# Diffraction by a half-plane: Wiener–Hopf solution

## Result and conventions

The time factor is $e^{-i\omega t}$ and $k=\omega/c>0$. The screen has no thickness and fills the half-plane $y=0$, $x>0$. Polar angles run over $0\le\phi\le2\pi$, so the two faces are $\phi=0$ and $\phi=2\pi$. The incident plane wave arrives from the direction $\phi_0$, with $0<\phi_0<\pi$:
$$u_i=e^{-ikr\cos(\phi-\phi_0)} .$$
In every double sign, the upper sign is for the soft screen ($u=0$, Dirichlet) and the lower for the rigid screen ($\partial u/\partial n=0$, Neumann). The total field is
$$u=G(\phi-\phi_0)\mp G(\phi+\phi_0),\qquad G(\psi)=\frac{e^{-i\pi/4}}{\sqrt\pi}\,e^{-ikr\cos\psi}\int_{-\sqrt{2kr}\cos(\psi/2)}^{\infty}e^{i\tau^2}d\tau .$$
As $kr\to\infty$ at a fixed angle off the shadow boundaries $\phi=\pi-\phi_0$ and $\phi=\pi+\phi_0$, the field is the sum of the geometrical waves and $u_d$, where
$$u_d\sim D\,\frac{e^{ikr}}{\sqrt r},\qquad D=-\frac{e^{i\pi/4}}{2\sqrt{2\pi k}}\left[\sec\frac{\phi-\phi_0}{2}\mp\sec\frac{\phi+\phi_0}{2}\right].$$

The premises are the Helmholtz equation $(\nabla^2+k^2)u=0$ off the screen, outgoing scattered waves, and an edge condition: near the edge $u$ is bounded and $\nabla u=O(r^{-1/2})$. For the derivation $k$ has a small imaginary part $k_2>0$, which tends to zero afterwards.

## Problem 1. The Wiener–Hopf equation of the rigid screen

Write $u=u_i+u_s$, $a=k\cos\phi_0$ and $\gamma(\alpha)=\sqrt{\alpha^2-k^2}$ with $\gamma(0)=-ik$. Define
$$A_+(\alpha)=\int_0^\infty u_s(x,0^+)e^{i\alpha x}dx,\qquad V_-(\alpha)=\int_{-\infty}^0\partial_yu_s(x,0)e^{i\alpha x}dx .$$
Show that in the strip $k_2\cos\phi_0<\mathrm{Im}\,\alpha<k_2$
$$-\gamma(\alpha)A_+(\alpha)=V_-(\alpha)-\frac{k\sin\phi_0}{\alpha-a}.$$

**Solution.** Seek $u_s$ odd in $y$. Its normal derivative is then even, so one condition serves both faces. Continuity across the open part $x<0$ requires $u_s(x,0)=0$ there, and therefore $A_+$ is the full transform of $u_s(x,0^+)$.

The transformed Helmholtz equation is $(\partial_y^2-\gamma^2)\hat u_s=0$. In the strip $\mathrm{Re}\,\gamma>0$, so the solution that decays for $y\to\infty$ is $A_+e^{-\gamma y}$, with normal derivative $-\gamma A_+$ at $y=0^+$.

On the screen, the condition $\partial_y(u_i+u_s)=0$ gives $\partial_yu_s=ik\sin\phi_0\,e^{-iax}$. Its transform is
$$ik\sin\phi_0\int_0^\infty e^{i(\alpha-a)x}dx=ik\sin\phi_0\,\frac{i}{\alpha-a}=-\frac{k\sin\phi_0}{\alpha-a},\qquad \mathrm{Im}\,\alpha>k_2\cos\phi_0 .$$
Adding the unknown part $V_-$ from $x<0$ gives the equation.

The strip follows from the growth allowed to the scattered field. On the screen it may grow like the reflected wave, $e^{k_2x\cos\phi_0}$, so $A_+$ is analytic above the lower edge of the strip. On $x<0$ an outgoing wave decays like $e^{-k_2|x|}$, so $V_-$ is analytic below the upper edge.

## Problem 2. Factorisation

Show that
$$A_+(\alpha)=\frac{i\sqrt{2k}\,\cos(\phi_0/2)}{\sqrt{\alpha+k}\,(\alpha-k\cos\phi_0)} .$$

**Solution.** Split $\gamma=\gamma_+\gamma_-$ with $\gamma_+=\sqrt{\alpha+k}$ and $\gamma_-=\sqrt{\alpha-k}$. The cut of $\gamma_+$ runs from $-k$ downwards and that of $\gamma_-$ from $k$ upwards. Thus $\gamma_+$ is analytic and free of zeros in the upper half-plane including the strip, and $\gamma_-$ in the lower one. The choice $\gamma_-(0)=-i\sqrt k$ gives $\gamma(0)=-ik$.

Division by $\gamma_-$ leaves one mixed term, which is split at its pole:
$$\frac{1}{(\alpha-a)\gamma_-(\alpha)}=\frac{1}{\alpha-a}\left[\frac1{\gamma_-(\alpha)}-\frac1{\gamma_-(a)}\right]+\frac{1}{\gamma_-(a)(\alpha-a)} .$$
The first term is analytic in the lower half-plane, because the bracket vanishes at $a$. The second is analytic in the upper one, because $a$ lies below the strip. Collecting terms gives
$$-\gamma_+A_++\frac{k\sin\phi_0}{\gamma_-(a)(\alpha-a)}=\frac{V_-}{\gamma_-}-\frac{k\sin\phi_0}{\alpha-a}\left[\frac1{\gamma_-(\alpha)}-\frac1{\gamma_-(a)}\right].$$
The two sides agree in the strip and continue each other to an entire function $E(\alpha)$.

The edge condition, read as a condition on the transforms in their half-planes, is $A_+=O(\alpha^{-1})$ and $V_-=O(\alpha^{-1/2})$. The left side is then $O(\alpha^{-1/2})$ and the right side $O(\alpha^{-1})$, so $E\to0$ in all directions. Liouville's theorem gives $E=0$, and
$$A_+=\frac{k\sin\phi_0}{\gamma_-(a)\,\gamma_+(\alpha)\,(\alpha-a)} .$$
On the chosen branch $\gamma_-(a)=-i\sqrt{k(1-\cos\phi_0)}=-i\sqrt{2k}\sin(\phi_0/2)$. With $\sin\phi_0=2\sin(\phi_0/2)\cos(\phi_0/2)$ the stated form follows.

## Problem 3. The soft screen

For $u=0$ on the screen, show that the full transform of $u_s(x,0)$ is
$$B(\alpha)=-\frac{\sqrt{2k}\,\sin(\phi_0/2)}{\sqrt{\alpha-k}\,(\alpha-k\cos\phi_0)} .$$

**Solution.** Seek $u_s$ even in $y$. Then $\partial_yu_s$ vanishes on $x<0$, and $\partial_yu_s(x,0^+)$ has a transform $P_+$ that is analytic in the upper half-plane. Hence $B=-P_+/\gamma$. On the screen $u_s=-e^{-iax}$, with transform $-i/(\alpha-a)$. If $U_-$ denotes the transform of $u_s$ on $x<0$, then
$$-\frac{P_+}{\gamma}=U_--\frac{i}{\alpha-a} .$$
Multiply by $\gamma_-$ and split the last term at its pole:
$$-\frac{P_+}{\gamma_+}+\frac{i\gamma_-(a)}{\alpha-a}=\gamma_-U_--i\,\frac{\gamma_-(\alpha)-\gamma_-(a)}{\alpha-a} .$$
The edge condition gives $P_+=O(\alpha^{-1/2})$ and $U_-=O(\alpha^{-1})$. Both sides tend to zero and are therefore zero. Hence
$$B=\frac{1}{\gamma_-}\left(-\frac{P_+}{\gamma_+}\right)=-\frac{i\gamma_-(a)}{\gamma_-(\alpha)(\alpha-a)},$$
and inserting $\gamma_-(a)=-i\sqrt{2k}\sin(\phi_0/2)$ gives the result.

## Problem 4. From the spectrum to an integral over angles

Let $H$ be the unit step. Show that off the shadow boundaries, for $0<\phi<2\pi$,
$$u=H(\pi+\phi_0-\phi)\,u_i\mp H(\pi-\phi_0-\phi)\,e^{-ikr\cos(\phi+\phi_0)}+u_d,$$
$$u_d=-\frac1{4\pi}\int_{-\infty}^{\infty}\left[\sec\frac{\phi-\phi_0+it}{2}\mp\sec\frac{\phi+\phi_0+it}{2}\right]e^{ikr\cosh t}\,dt .$$

**Solution.** Let $k_2\to0$. For $y>0$ the inverse transform is
$$u_s=\frac1{2\pi}\int S(\alpha)\,e^{-i\alpha x-\gamma y}\,d\alpha,\qquad S=B\ \text{or}\ A_+ ,$$
on a path that passes above $-k$ and $a$ and below $k$. Substitute $\alpha=-k\cos\beta$. Then
$$\sqrt{\alpha+k}=\sqrt{2k}\sin\tfrac\beta2,\qquad \sqrt{\alpha-k}=-i\sqrt{2k}\cos\tfrac\beta2,\qquad \gamma=-ik\sin\beta ,$$
and the exponent becomes $ikr\cos(\beta-\phi)$. The path leads from $i\infty$ to $\pi-i\infty$. With
$$\cos\beta+\cos\phi_0=2\cos\tfrac{\beta+\phi_0}2\cos\tfrac{\beta-\phi_0}2$$
and the sum formulas for the two cosines on the right, both spectra take one form:
$$S\,d\alpha=-\frac i2\left[\sec\frac{\beta-\phi_0}2\mp\sec\frac{\beta+\phi_0}2\right]d\beta .$$

Now shift the path to $\beta=\phi+it$, with $t$ running from $+\infty$ to $-\infty$. On the connecting segments at $\mathrm{Im}\,\beta=\tau$ the exponential has modulus $\exp[kr\sin(\mathrm{Re}\,\beta-\phi)\sinh\tau]$. At the upper end $\mathrm{Re}\,\beta\le\phi$ and at the lower end $\mathrm{Re}\,\beta\ge\phi$, so this modulus is at most 1. The secants decay like $e^{-|\tau|/2}$, and the segments contribute nothing in the limit. Since $d\beta=i\,dt$, reversing the limits turns the prefactor into $\frac1{2\pi}\cdot(-\frac i2)(-i)=-\frac1{4\pi}$.

The pole at $\beta=\pi-\phi_0$ is crossed if $\phi<\pi-\phi_0$, and it is then encircled clockwise. There $\sec\frac{\beta+\phi_0}2$ has residue $-2$, so the contribution is
$$-2\pi i\cdot\frac1{2\pi}\left(-\frac i2\right)(\mp1)(-2)\,e^{ikr\cos(\pi-\phi_0-\phi)}=\mp e^{-ikr\cos(\phi+\phi_0)},$$
the reflected wave.

For $\pi<\phi<2\pi$ parity gives $u_s(r,\phi)=\pm u_s(r,2\pi-\phi)$. Under $\phi\to2\pi-\phi$, $t\to-t$ the two secants change places and signs, so the integral keeps its form. The pole term becomes $-e^{-ikr\cos(\phi-\phi_0)}$ for $\phi>\pi+\phi_0$, which cancels the incident wave in the shadow.

## Problem 5. Fresnel integrals

Show that $u=G(\phi-\phi_0)\mp G(\phi+\phi_0)$.

**Solution.** Consider one secant, where $\psi$ stands for $\phi-\phi_0$ or $\phi+\phi_0$, and let $q=\cos(\psi/2)\ne0$. The part of the integrand even in $t$ follows from
$$\sec\frac{\psi+it}2+\sec\frac{\psi-it}2=\frac{4\cos(\psi/2)\cosh(t/2)}{\cos\psi+\cosh t} .$$
With $s=\sinh(t/2)$ one has $\cosh t=1+2s^2$, $\cosh(t/2)\,dt=2\,ds$ and $\cos\psi+\cosh t=2(q^2+s^2)$. Hence
$$I(\psi)\equiv-\frac1{4\pi}\int_{-\infty}^\infty\sec\frac{\psi+it}2\,e^{ikr\cosh t}dt=-\frac q\pi\,e^{ikr}\int_0^\infty\frac{e^{2ikrs^2}}{q^2+s^2}\,ds .$$
For $p>0$ let $J(p)=\int_0^\infty e^{-ps^2}(q^2+s^2)^{-1}ds$. Then
$$\frac{d}{dp}\left[e^{-pq^2}J\right]=-\frac12\sqrt{\frac\pi p}\,e^{-pq^2}.$$
The bracket vanishes as $p\to\infty$, so integration gives
$$J(p)=\frac{\pi}{2|q|}\,e^{pq^2}\,\mathrm{erfc}(|q|\sqrt p).$$
Both sides are analytic for $\mathrm{Re}\,p>0$ and continuous up to $p=-2ikr$, where $\sqrt p=e^{-i\pi/4}\sqrt{2kr}$. Because $1-2q^2=-\cos\psi$,
$$I(\psi)=-\tfrac12\,\mathrm{sgn}(q)\,e^{-ikr\cos\psi}\,\mathrm{erfc}\!\left(e^{-i\pi/4}\sqrt{2kr}\,|q|\right).$$

In Problem 4 the geometrical wave belonging to $\psi$ is present if $q>0$ and absent if $q<0$. For $q>0$ use $1-\frac12\mathrm{erfc}(z)=\frac12\mathrm{erfc}(-z)$. In both cases wave and integral combine to
$$\tfrac12\,e^{-ikr\cos\psi}\,\mathrm{erfc}\!\left(-e^{-i\pi/4}\sqrt{2kr}\,\cos\tfrac\psi2\right)=G(\psi),$$
where the last step substitutes $e^{-i\pi/4}\tau$ for the variable of the error function. The result is continuous at $q=0$, so it also holds on the shadow boundaries.

The boundary conditions can be read off. $G$ is even in $\psi$ and has period $4\pi$. At $\phi=0$ and at $\phi=2\pi$ the two terms therefore cancel for the soft screen, and their $\phi$-derivatives cancel for the rigid one.

## Problem 6. The diffraction coefficient and its error

Derive $D$, and show that off the shadow boundaries
$$\left|u_d-D\frac{e^{ikr}}{\sqrt r}\right|\le\frac{1}{2\sqrt\pi\,(2kr)^{3/2}}\left[\left|\sec\frac{\phi-\phi_0}2\right|^3+\left|\sec\frac{\phi+\phi_0}2\right|^3\right].$$

**Solution.** For $v>0$ integrate by parts:
$$\int_v^\infty e^{i\tau^2}d\tau=\frac{i\,e^{iv^2}}{2v}+\frac1{2i}\int_v^\infty\frac{e^{i\tau^2}}{\tau^2}d\tau .$$
A second integration by parts bounds the last integral:
$$\left|\int_v^\infty\frac{e^{i\tau^2}}{\tau^2}d\tau\right|\le\frac1{2v^3}+\frac32\int_v^\infty\frac{d\tau}{\tau^4}=\frac1{v^3} .$$
The remainder after the first term is therefore at most $1/(2v^3)$.

In the Fresnel form
$$I(\psi)=-\mathrm{sgn}(q)\,\frac{e^{-i\pi/4}}{\sqrt\pi}\,e^{-ikr\cos\psi}\int_v^\infty e^{i\tau^2}d\tau,\qquad v=\sqrt{2kr}\,|q| .$$
Since $v^2=kr(1+\cos\psi)$, the phases combine to $e^{ikr}$, and the first term is
$$-\frac{e^{i\pi/4}}{2\sqrt{2\pi kr}}\,\sec\frac\psi2\;e^{ikr} .$$
The combination $u_d=I(\phi-\phi_0)\mp I(\phi+\phi_0)$ gives $D$. The two remainders, each multiplied by $1/\sqrt\pi$, give the bound.

## Problem 7. Sound of 1 kHz at a thin rigid barrier

A plane sound wave of 1000 Hz meets a barrier with a straight horizontal top edge. Air is modelled as a lossless gas with an assumed sound speed of 340 m/s. The barrier is modelled as a rigid half-plane without thickness that extends downwards from its edge, and there is no ground. The wave travels horizontally and at right angles to the edge. Find the sound level at 5 m from the edge, on the shadow boundary and at three angles in the shadow, relative to the incident wave.

**Solution.** The pressure amplitude obeys the Helmholtz equation. At a rigid wall the normal velocity is zero, and the linearised Euler equation turns this into $\partial u/\partial n=0$. The lower sign applies.

Angles are counted from the barrier face on the source side, so $\phi_0$ = 90° and the shadow begins at $\phi$ = 270°. The model has

- wavelength: 0.340 m
- wavenumber: $k$ = 18.5 m⁻¹
- distance parameter: $kr$ = 92.4

The incident amplitude is 1, so the level is $20\log_{10}|u|$. In the shadow no geometrical wave is present and $u=u_d$. The approximate level uses $|D|/\sqrt r$, and the last column is the bound of Problem 6 divided by $|D|/\sqrt r$.

| $\phi$ | level from $G$ (dB) | level from $D$ (dB) | relative error bound (%) |
|---|---|---|---|
| 270° | -5.8 | undefined | – |
| 285° | -15.2 | -14.9 | 28 |
| 300° | -19.9 | -19.9 | 6.5 |
| 330° | -23.7 | -23.7 | 1.6 |

On the shadow boundary $\sec\frac{\phi-\phi_0}2$ has a pole, so $D$ is undefined there, while $G(\pi)=\frac12e^{ikr}$ is finite. The level falls from row to row, and so does the error bound.

The angle $\phi$ is varied through the shadow in the plot of both levels, with $\phi_0$ = 90° and $kr$ = 92.4 held fixed. Deep in the shadow the two curves coincide, but towards the shadow boundary the level from $D$ climbs steeply above the level from $G$.

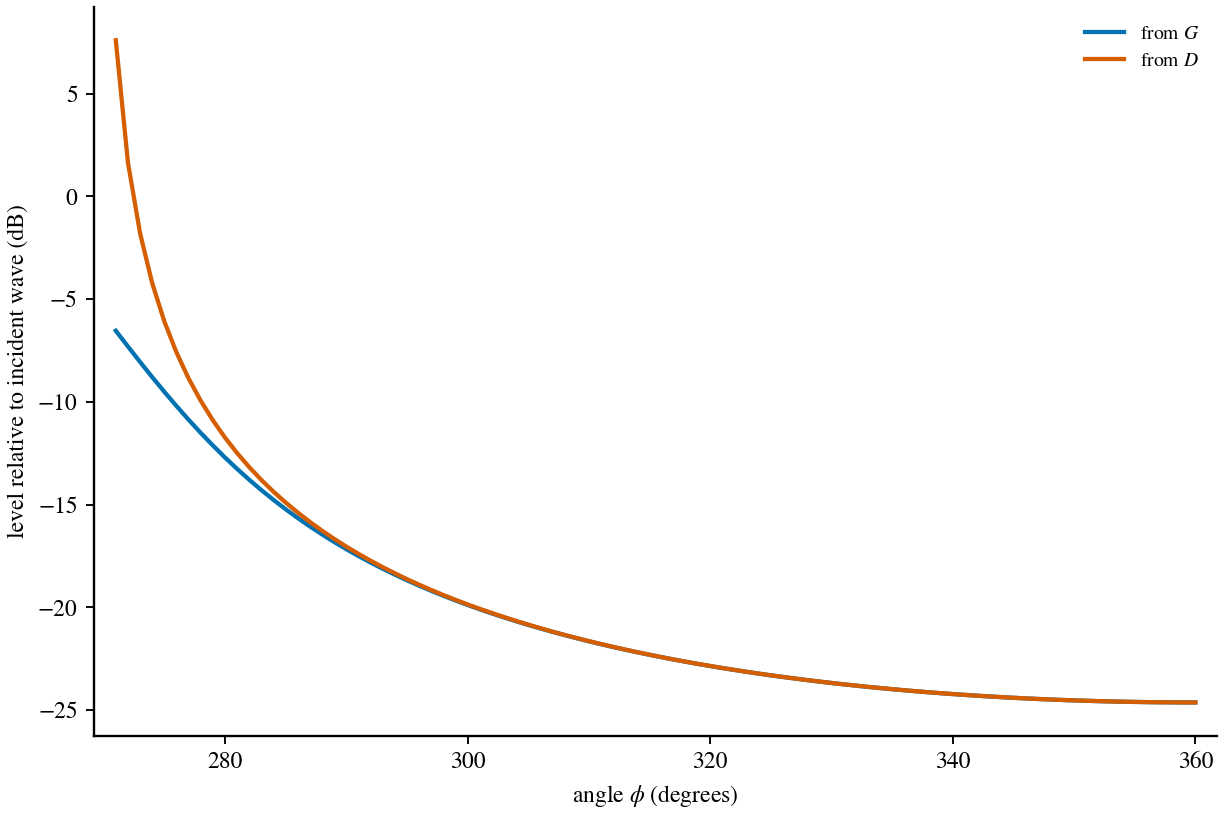

At a fixed point $|D|/\sqrt r$ is proportional to $k^{-1/2}$. In this approximation, doubling the frequency lowers the level in the shadow by $10\log_{10}2$ = 3.0 dB.